Appendix. Worst-case corner of an amplifier's gain-bandwidth product

Problem

A model single-stage operational amplifier has the voltage gain gₘ/(gₒ + iωC_L) at angular frequency ω. Its two input transistors share the oxide thickness t and the channel length L. Each carries a fixed current I and obeys the saturated square law I = ½μcₒₓ(W/L)V², where V is the gate overdrive and cₒₓ = εᵣε₀/t. The total output conductance is taken as gₒ = I/(V_E L).

All device values are assumed parameters of the model: nominal thickness t₀ = 4 nm, nominal length L₀ = 0.5 µm, width W = 5 µm, mobility μ = 300 cm²/(V s), relative permittivity εᵣ = 4, current I = 50 µA, load C_L = 2 pF and Early voltage per length V_E = 20 V/µm.

The varying parameters are x₁ = ln(t/t₀) and x₂ = ln(L/L₀). They are assumed jointly Gaussian with zero means, standard deviations σ₁ = 0.02 and σ₂ = 0.04, and correlation ρ = 0.3. Their covariance matrix C has C₁₁ = σ₁², C₂₂ = σ₂² and C₁₂ = C₂₁ = ρσ₁σ₂. The k-sigma ellipse is d(x) = k, where d² = x·C⁻¹x; take k = 3.

(a) Express the gain-bandwidth product f and the DC gain A through x.
(b) Derive the extremes of a linear performance y = a·x on the ellipse.
(c) Find the corner of lowest f and the probability of falling below that value.
(d) Find the corner of lowest A.
(e) Compare with the box corner, where each parameter is raised by k standard deviations.

Solution

(a) The square law gives gₘ = ∂I/∂V = √(2μcₒₓWI/L). The DC gain is A = gₘ/gₒ and the bandwidth is gₒ/(2πC_L), so f = gₘ/(2πC_L). At the nominal point cₒₓ = 8.85 fF/µm², and

gₘ = √[2 × 300 cm²/(V s) × 8.85 fF/µm² × 5 µm × 50 µA / 0.5 µm] = 515 µS,
gₒ = 50 µA/(20 V/µm × 0.5 µm) = 5 µS,
f₀ = 515 µS/(2π × 2 pF) = 41.0 MHz,
A₀ = 515 µS/5 µS = 103.

Since f ∝ 1/√(tL) and A ∝ √(L/t), their logarithms are linear in x:

ln(f/f₀) = a·x with a = (−½, −½),
ln(A/A₀) = b·x with b = (−½, +½).

(b) Let C be positive definite and a any nonzero vector. The variance of y = a·x is s² = a·Ca. Split x as

x = (y/s²)Ca + w.

Taking the scalar product with a gives a·w = 0. The cross term in d² is proportional to (Ca)·C⁻¹w = a·w and therefore vanishes, leaving

d² = y²/s² + w·C⁻¹w.  (1)

The last term is positive unless w = 0. On d = k it follows that |y| ≤ ks, with equality at

x± = ±kCa/√(a·Ca),  y± = ±k√(a·Ca).  (2)

The probability density of x is proportional to exp(−d²/2). By (1), every point with y ≤ −ks has d ≥ k, and x₋ is the one such point with d = k. Thus x₋ is both the minimum of y on the ellipse and the most probable point of the region y ≤ −ks.

(c) For the gain-bandwidth product,

Ca = −½(σ₁² + ρσ₁σ₂, σ₂² + ρσ₁σ₂),
s_f = ½√(σ₁² + 2ρσ₁σ₂ + σ₂²) = 0.0249.

The lower sign in (2) gives the corner

x_f = (k/(2s_f))(σ₁² + ρσ₁σ₂, σ₂² + ρσ₁σ₂) = (0.0386, 0.111).

The oxide parameter lies 1.93 and the length parameter 2.77 standard deviations above the mean. In physical units, t = t₀ exp(x₁) = 4.16 nm and L = L₀ exp(x₂) = 0.559 µm, where

f = f₀ exp(−ks_f) = 38.1 MHz,

a loss of 7.20 %. A linear combination of jointly Gaussian variables is Gaussian, so the probability of a lower f is

P = ½ erfc(k/√2) = 0.135 %.

(d) For the DC gain, replacing a by b gives

s_A = ½√(σ₁² − 2ρσ₁σ₂ + σ₂²) = 0.0195,
x_A = (k/(2s_A))(σ₁² − ρσ₁σ₂, ρσ₁σ₂ − σ₂²) = (0.0123, −0.105).

This corner has t = 4.05 nm and L = 0.450 µm, and there A = A₀ exp(−ks_A) = 97.2. The worst channel is long for f and short for A.

At the corner x_f the logarithmic gain shift is

b·x_f = −k(b·Ca)/s_f = k(σ₂² − σ₁²)/(4s_f),

which is positive because σ₂ > σ₁. The gain there is 107, above nominal, so a check of the gain at x_f would miss its worst case. In general, because C is invertible, (2) gives two performances the same lower corner if and only if their sensitivity vectors are positive multiples of each other.

(e) The box corner x_B = k(σ₁, σ₂) has t = 4.25 nm and L = 0.564 µm, and

f = f₀ exp[−k(σ₁ + σ₂)/2] = 37.5 MHz.

With zᵢ = xᵢ/σᵢ the distance is d² = (z₁² − 2ρz₁z₂ + z₂²)/(1 − ρ²). Setting z₁ = z₂ = k gives d = k√[2/(1 + ρ)] = 3.72, outside the ellipse. The shift of ln f amounts to k_B = k(σ₁ + σ₂)/(2s_f) = 3.61 standard deviations, and the probability of a lower f is ½ erfc(k_B/√2) = 0.0150 %. For a gain-bandwidth yield of 99.87 %, the model amplifier can therefore be specified at 38.1 MHz, which is 0.58 MHz above the box-corner value.

Compared with the corners x_f and x_A, which lie on the ellipse, the box corner lies farther out, as the plot of the (z₁, z₂) plane shows for k = 3, ρ = 0.3, σ₁ = 0.02 and σ₂ = 0.04. The line of constant f = 38.1 MHz touches the ellipse at x_f, on the long-channel side, and the line of constant A = 97.2 touches it at x_A, on the short-channel side. The box corner is above the first line, where f is lower than anywhere on the ellipse.

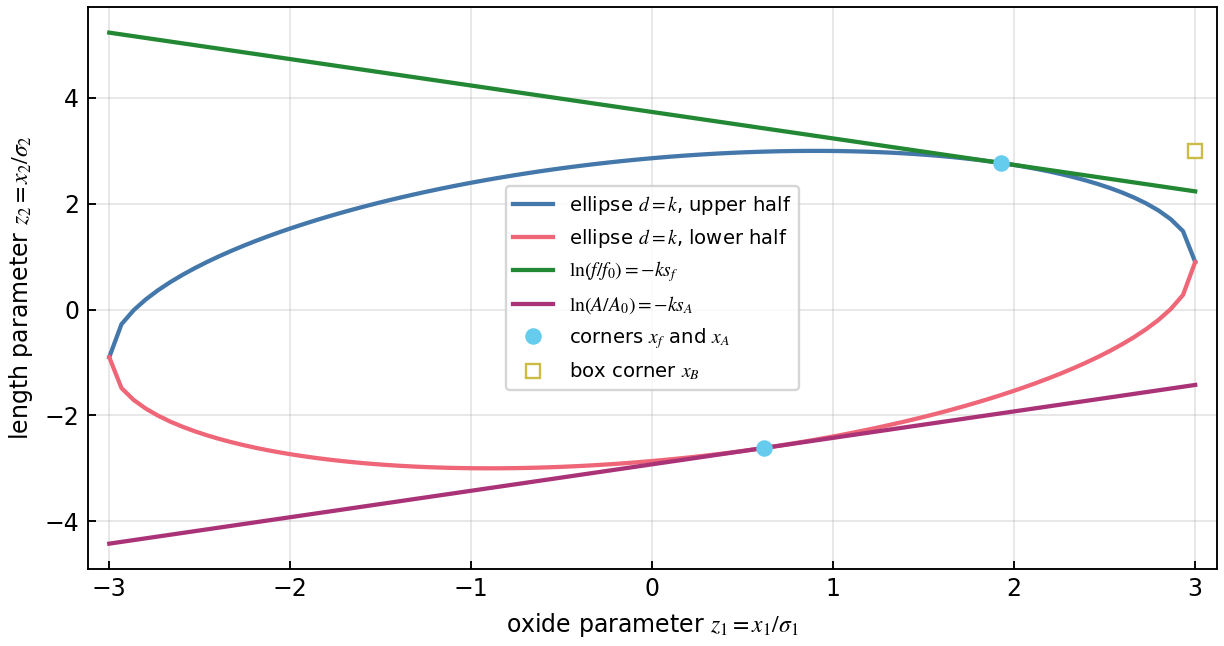

